# A sawtooth in a diffusion calculation

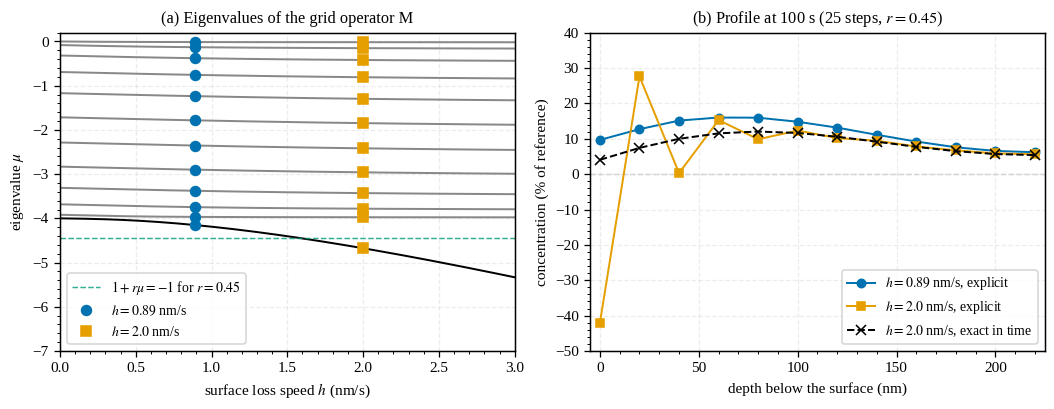

## Exercise

A substance diffuses through a layer and escapes through its surface with loss speed $h$. A computer model follows the concentration at 12 grid points, 20 nm apart. The deepest point borders a closed wall.

In the explicit method, each time step changes the list of concentrations $c$ by

$$c_{\text{new}} = c + r\,Mc .$$

Here $r$ is proportional to the length of the time step; a step of 4 s gives $r=0.45$. At every interior point $j$, the operator $M$ compares a value with its two neighbours:

$$(Mc)_j = c_{j-1}-2c_j+c_{j+1}.$$

Some patterns keep their shape under $M$ and are only multiplied by a number, the eigenvalue $\mu$. One time step therefore multiplies such a pattern by $1+r\mu$. Panel (a) shows the twelve eigenvalues for each $h$. In panel (b), the dashed curve uses the same grid but treats time exactly.

1. For $h=2.0$ nm/s, subtract the dashed curve from the explicit one at the three shallowest points. By roughly what factor $q$ does this difference change from one point to the next?
2. Suppose a pattern has the form $v_j=q^j$. Find its $\mu$ from the interior rule, insert your $q$, and identify the pattern in panel (a). What happens to it in 25 steps?
3. Why does the disturbance have the depth dependence you found, and why is the explicit curve for $h=0.89$ nm/s free of it, although the time step is the same?
4. The 100 s are to be divided into equal steps. What is the smallest number of steps for which every pattern shrinks at $h=2.0$ nm/s?

## Worked solution

**1. The shape of the error.** At the surface, the orange square lies near −42 and the dashed curve near 4, a difference of about −46. At the next two points the differences are about +20 and −10, all in per cent of the reference concentration. The ratios are

$$\frac{20}{-46}\approx-0.43,\qquad \frac{-10}{20}=-0.5 .$$

So $q\approx-0.45$: the error changes sign at each point and loses about half its size.

**2. From shape to eigenvalue.** Inserting $v_j=q^j$ into the interior rule and dividing by $q^j$ gives

$$\mu=q+\frac1q-2\approx-0.45-2.22-2=-4.67 .$$

Now look at the column of orange squares in panel (a). Only one of them fits, and it is the only one below the green dashed line. The spatial shape of the error in one panel has identified its eigenvalue in the other.

That line marks $1+r\mu=-1$. Below it, a pattern reverses sign at each step and also grows. Here

$$1+0.45\times(-4.67)\approx-1.10,\qquad (-1.10)^{25}\approx-11 .$$

An error of −46 at the surface thus needs a seed of only about $46/11\approx4$ per cent of the reference in the starting profile. The negative concentration is a product of the time stepping; the dashed curve, on the same grid, stays positive.

**3. Why it lives at the surface.** Consider first an alternating pattern of equal size everywhere, $q=-1$. The formula gives $\mu=-4$. Ordinary waves that extend through the grid cannot go lower, because their eigenvalues lie between −4 and 0.

For any other negative $q$, the sum of $|q|$ and $1/|q|$ exceeds 2, so $\mu$ falls below −4. The price of a lower eigenvalue is a pattern whose size changes from point to point. Since the green line itself lies below −4, a pattern that grows at this time step *must* be localised.

The surface is where it can be localised, because loss acts there and nowhere else. It adds a further negative term to the surface point's own entry in $M$. This pulls one eigenvalue, the black curve, away from the others as $h$ increases. The grey curves hardly move.

The lowest blue dot also lies on the black curve and slightly below −4, so a surface sawtooth exists at $h=0.89$ nm/s too. But the dot is above the green line. Reading its height as about −4.15 gives a factor of

$$1+0.45\times(-4.15)\approx-0.87 .$$

The pattern still flips at every step, but after 25 steps only about 3% of its initial size remains. The crossing of the black curve and the green line marks the loss speed at which decay turns into growth.

**4. How many steps are enough?** With $n$ steps in the same 100 s, $r$ becomes

$$r=0.45\times\frac{25}{n}=\frac{11.25}{n}.$$

The lowest eigenvalue sets the strictest condition, $r\times4.67<2$, so

$$n>\frac{11.25\times4.67}{2}\approx26.3 .$$

**Twenty-seven steps are enough**, just two more than before. Each step then lasts 3.7 s instead of 4 s. The surface factor becomes about −0.95, so the sawtooth shrinks, but slowly: after 27 steps, about a quarter of its seed is still there. Stability ensures that the pattern dies away; a clean profile calls for shorter steps still.

Cost: the run behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
